# Why does a repaired memory die carry a higher latent-defect risk?

## Question

I plan the screening of high-bandwidth memory base and core dies, which are repaired before stacking. The killer defects per die are negative-binomial with mean $L_K$ and clustering parameter $a$, and the latent defects have mean $L_L$ per die. My notes say that a die with $k$ repaired killers has no latent defect with probability

$$\left(1+\frac{L_L}{a+L_K}\right)^{-(a+k)},$$

and that for rare latent defects its risk is $(a+k)/a$ times that of a die that had no killer and needed no repair. How does this follow, if the repair itself does no damage? And what does it mean for a stack?

## Answer

The number of repaired killers carries information about how defective the die's surroundings were during processing. Latent defects arise in the same surroundings, so a high repair count raises their expected number. The derivation turns this into a conditional probability.

### Premises

Let $N_K$ be the number of killer defects on a die before repair, and $N_L$ the number of latent defects. Killers are found at test; latent defects pass it. "Risk" means the probability of at least one latent defect, $N_L\ge 1$.

1. **Shared defect level.** Each die has a random multiplier $G>0$ that scales both defect means. It is gamma-distributed with shape $a>0$ and mean 1:
$$f(g)=\frac{a^a}{\Gamma(a)}\,g^{a-1}e^{-ag},\qquad g>0 .$$
Its variance is $1/a$, so a small $a$ means strong clustering.

2. **Poisson counts at a fixed level.** Given $G=g$, the counts $N_K$ and $N_L$ are independent Poisson variables with means $L_Kg$ and $L_Lg$, where $L_K>0$ and $L_L>0$.

3. **Neutral repair.** Given $N_K=k$, the probability $\rho_k>0$ that all $k$ killers can be repaired depends on neither $G$ nor $N_L$. Repair leaves $N_L$ unchanged. A die without killers needs no repair, so $\rho_0=1$.

### Step 1: the killer count

Averaging the Poisson probability of $k$ killers over the multiplier gives

$$P(N_K=k)=\int_0^\infty f(g)\,e^{-L_Kg}\frac{(L_Kg)^k}{k!}\,dg
=\frac{a^aL_K^k}{\Gamma(a)\,k!}\int_0^\infty g^{a+k-1}e^{-(a+L_K)g}\,dg .$$

For $s>0$ and $b>0$, the substitution $t=bg$ gives

$$\int_0^\infty g^{s-1}e^{-bg}\,dg=\frac{\Gamma(s)}{b^s}.$$

With $s=a+k$ and $b=a+L_K$,

$$P(N_K=k)=\frac{\Gamma(a+k)}{\Gamma(a)\,k!}\,\frac{a^aL_K^k}{(a+L_K)^{a+k}} .$$

This is the negative-binomial distribution with mean $L_K$ and variance $L_K+L_K^2/a$. The variance follows from the law of total variance: the Poisson part contributes $E[L_KG]=L_K$, and the spread of the multiplier contributes $L_K^2/a$.

### Step 2: $k$ killers and no latent defect

At a fixed level $g$, the probability of no latent defect is $e^{-L_Lg}$. By conditional independence it multiplies the killer probability inside the integral:

$$P(N_K=k,\,N_L=0)=\frac{a^aL_K^k}{\Gamma(a)\,k!}\int_0^\infty g^{a+k-1}e^{-(a+L_K+L_L)g}\,dg .$$

The same gamma integral, now with $b=a+L_K+L_L$, yields

$$P(N_K=k,\,N_L=0)=\frac{\Gamma(a+k)}{\Gamma(a)\,k!}\,\frac{a^aL_K^k}{(a+L_K+L_L)^{a+k}} .$$

### Step 3: condition on the killer count

Dividing the result of Step 2 by that of Step 1 cancels every factor except the two powers:

$$P(N_L=0\mid N_K=k)=\left(\frac{a+L_K}{a+L_K+L_L}\right)^{a+k}
=\left(1+\frac{L_L}{a+L_K}\right)^{-(a+k)} .$$

It remains to include the fact that the repair succeeded. Let $A$ be the event that all killers were repaired. By premise 3,

$$P(N_L=0\mid N_K=k,A)=\frac{\rho_k\,P(N_L=0\mid N_K=k)}{\rho_k}=P(N_L=0\mid N_K=k).$$

This proves the first statement in the question.

The mechanism is visible in the distribution of the multiplier after the killers have been counted. By Bayes' theorem its density is proportional to

$$f(g)\,e^{-L_Kg}g^k\ \propto\ g^{a+k-1}e^{-(a+L_K)g},$$

which is a gamma density with shape $a+k$ and rate $a+L_K$. Its mean is the shape divided by the rate, so

$$E[N_L\mid N_K=k]=L_L\,\frac{a+k}{a+L_K}.$$

Each additional killer raises the expected latent count by $L_L/(a+L_K)$. Repair removes the killers' electrical effect but leaves this inference intact.

### Step 4: the risk ratio

Define

$$x=\frac{L_L}{a+L_K},\qquad R_k=1-(1+x)^{-(a+k)} .$$

"Rare latent defects" means $L_L\to0$, and hence $x\to0$, at fixed $a$, $L_K$ and $k$. The binomial expansion is

$$R_k=(a+k)x-\frac{(a+k)(a+k+1)}{2}x^2+O(x^3).$$

Dividing by the same expression with $k=0$ gives

$$\frac{R_k}{R_0}=\frac{a+k}{a}\left[1-\frac{kx}{2}+O(x^2)\right]\ \longrightarrow\ \frac{a+k}{a}=1+\frac ka .$$

This proves the second statement. The killer mean $L_K$ cancels from the limiting ratio because both dies have the same $x$.

The limit is also an upper bound for every $L_L>0$. To see this, put $y=\ln(1+x)>0$ and $s=a+k$. Then

$$R_k=1-e^{-sy}=sy\int_0^1e^{-syv}\,dv .$$

The integral decreases as $s$ grows, so $R_k/(a+k)<R_0/a$ for $k\ge1$. Since $1-e^{-sy}$ itself increases with $s$,

$$1<\frac{R_k}{R_0}<1+\frac ka\qquad(k\ge1).$$

### Two checks

**Average over all dies.** Weighting Step 3 with the killer distribution must return the probability of no latent defect for a die whose killer count is unknown. The sum of the joint probabilities in Step 2 is

$$\sum_{k=0}^\infty P(N_K=k,N_L=0)
=\left(\frac{a}{a+L_K+L_L}\right)^a\sum_{k=0}^\infty\frac{\Gamma(a+k)}{\Gamma(a)\,k!}\left(\frac{L_K}{a+L_K+L_L}\right)^k .$$

The binomial series $\sum_k\Gamma(a+k)z^k/[\Gamma(a)k!]=(1-z)^{-a}$, valid for $|z|<1$, reduces this to

$$\left(\frac{a}{a+L_L}\right)^a=\left(1+\frac{L_L}{a}\right)^{-a}.$$

Averaging $e^{-L_Lg}$ directly over $f(g)$ gives the same expression. This average includes dies that cannot be repaired.

**No clustering.** For $a\to\infty$ at fixed $k$, $L_K$ and $L_L$, the multiplier's variance vanishes. The probability in Step 3 tends to $e^{-L_L}$ for every $k$, and the risk ratio tends to 1. The penalty therefore comes from the shared, variable defect level.

### From one die to a limit and a stack

A risk limit $r$, with $R_0\le r<1$, translates into a limit on the repair count. The condition $R_k\le r$ is equivalent to $(a+k)\ln(1+x)\le-\ln(1-r)$, so the largest admissible count is

$$k_{\max}=\left\lfloor\frac{-\ln(1-r)}{\ln(1+x)}-a\right\rfloor .$$

For a stack, add the premises that the dies have independent multipliers and defect counts, and that stacking neither adds nor removes latent defects. With one base die and $n$ core dies that each had $k_c$ repaired killers, the probability of at least one latent defect in the stack is

$$R_{\text{stack}}=1-(1-R_{\text{base}})(1-R_{\text{core}})^n .$$

### Numerical illustration: a high-bandwidth memory stack

Take a model stack of one base die and 8 core dies. The clustering parameter is assumed to be $a=1.5$ for both die types. The assumed defect means per die are $L_K=1.2$ and $L_L=0.004$ for a core die, and $L_K=0.5$ and $L_L=0.002$ for the base die. Before stacking, each core die had 3 killers repaired and the base die had 1.

For a core die, $x=0.00148$ and the exponent is $a+k=4.50$. For the base die, $x=0.00100$ and $a+k=2.50$. The formulas give:

| Quantity | Core die | Base die |
|---|---:|---:|
| Probability of no latent defect, repaired | 0.99336 | 0.99750 |
| Risk, repaired | 0.00664 | 0.00250 |
| Risk, no killer | 0.00222 | 0.00150 |
| Risk ratio $R_k/R_0$ | 2.993 | 1.666 |
| Rare-defect limit $1+k/a$ | 3.000 | 1.667 |

Both ratios lie below their limits, as the bound requires.

The latent-defect mean $L_L$ of a core die is varied in the plot of the risk ratio $R_k/R_0$ for 1, 3 and 5 repaired killers, with $a=1.5$ and $L_K=1.2$ held fixed. For rare latent defects the curves level off at their limits $1+k/a$, which are 1.67, 3 and 4.33. As latent defects become common, all three ratios fall towards 1, because even a die without killers then probably has a latent defect.

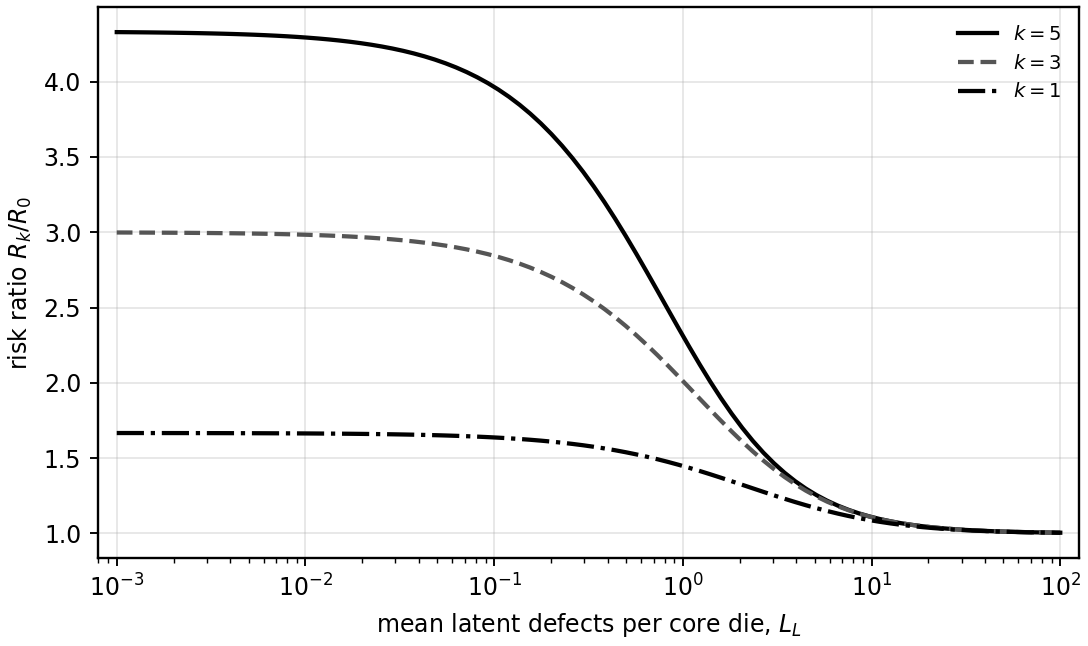

If a core die may have a risk of at most 0.005, the largest admissible repair count is $k_{\max}=1$. The core dies in this stack exceed that limit.

The repaired stack contains at least one latent defect with probability 0.0543. A stack built from dies without killers has the corresponding probability 0.0191. In this model, the repair history therefore multiplies the stack's latent-defect risk by **2.84**, although no repair created a latent defect.